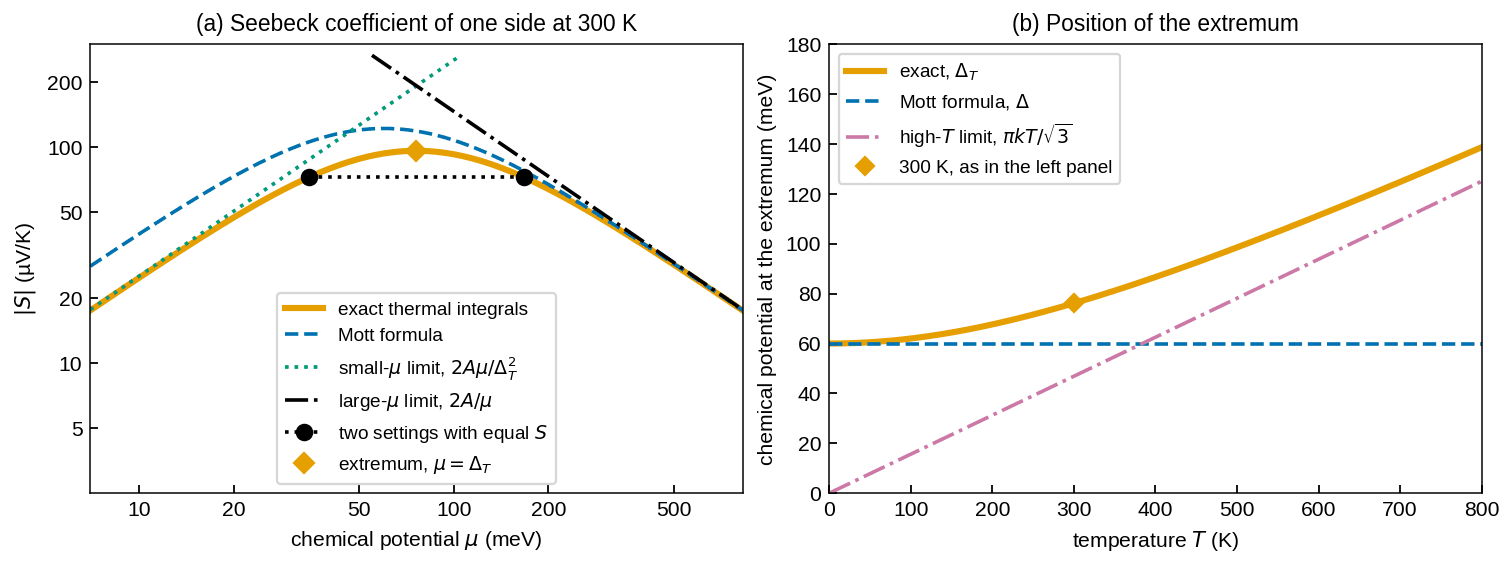

In a cold metal, the Seebeck coefficient $S$ follows the relative slope of the conductivity at the chemical potential $\mu$. This is Mott's formula, drawn as the blue dashed curves. The orange curves apply the full thermal average to gated graphene, using a model conductivity $\sigma(\varepsilon)=\sigma_0(1+\varepsilon^2/\Delta^2)$. Energies are measured from the Dirac point, $\sigma_0$ is the minimum conductivity, and $\Delta=60$ meV is the energy at which it has doubled.

**What carries over**

Follow the blue and orange curves to the right of panel (a). They merge, although the temperature is 300 K throughout. Near neutrality they separate and then run parallel, so on these logarithmic axes they differ by a constant factor.

The reason lies in a ratio. $S$ is the transport-weighted mean energy of the carriers, relative to $\mu$, divided by the temperature $T$ and the carrier charge. For this quadratic conductivity, Mott's numerator is already exact. Only the denominator, the conductivity itself, changes. Thermal averaging samples energies on both sides of $\mu$, and because $\sigma(\varepsilon)$ curves upwards, the average exceeds the value at $\mu$. A parabola has the same curvature everywhere, so the excess is a fixed amount, which matters near the conductivity minimum and is negligible at high doping. The whole correction is a replacement of $\Delta$ by

$$\Delta_T=\sqrt{\Delta^2+\left(\frac{\pi kT}{\sqrt3}\right)^2},$$

where $k$ is Boltzmann's constant.

The left-hand gap therefore tells us where the peak must go. At $\mu=10$ meV, the blue curve reads about 40 µV/K and the orange one about 25 µV/K, a ratio of 1.6. Far below the peak this ratio is close to $(\Delta_T/\Delta)^2$, so the peak should move from 60 meV to about $60\sqrt{1.6}\approx76$ meV. The orange diamond is the test.

**What changes on heating**

For the cold metal, the peak stays at $\Delta$ and its height grows in proportion to $T$, without limit. With the full average, the peak moves outwards and its height becomes

$$|S|_{\max}=\frac{\pi k}{\sqrt3\,e}\;\frac{\pi kT/\sqrt3}{\Delta_T},\qquad \frac{\pi k}{\sqrt3\,e}\approx156\ \text{µV/K},$$

with $e$ the elementary charge. The second fraction is the pink line in panel (b) divided by the orange one. A plot of peak positions thus also contains the peak heights. Try it at 300 K: read the pink line directly below the diamond, divide by the diamond's own height, and multiply by 156 µV/K. The result should match the height of the diamond in panel (a).

Since the pink line stays below the orange one, the peak can never exceed 156 µV/K in this model, however hot the carriers are. Mott's version replaces the orange line by the blue one in the same fraction. It passes this ceiling where pink crosses blue.

That crossing has a second meaning. There the two contributions to $\Delta_T^2$ are equal, so the orange curve stands at $\sqrt2\,\Delta\approx85$ meV and the peak has reached $1/\sqrt2$ of its ceiling, about 110 µV/K. Well below this temperature, heating mainly raises the peak, as in the cold metal. Well above it, heating mainly moves the peak outwards.

**A cleaner sheet, from the same plot**

Suppose another sample has $\Delta=30$ meV and is held at 300 K. No new curve is needed. If $\mu$, $\Delta$ and $T$ are all halved, the numerator and denominator of

$$|S|=\frac{2\pi^2k^2T}{3e}\,\frac{|\mu|}{\mu^2+\Delta_T^2}$$

both fall to a quarter, and $|S|$ is unchanged. The cleaner sheet at 300 K therefore behaves like the plotted one at 600 K, with all energies halved.

Go to 600 K in panel (b). Half the orange value gives the new peak position, and the pink-to-orange ratio gives its height. You should find a peak near 56 meV and 132 µV/K. The cold-metal formula would put it at 30 meV and about 244 µV/K. Halving $\Delta$ doubles Mott's peak, but raises the thermally averaged one by only about 37%, because much of its width now comes from temperature.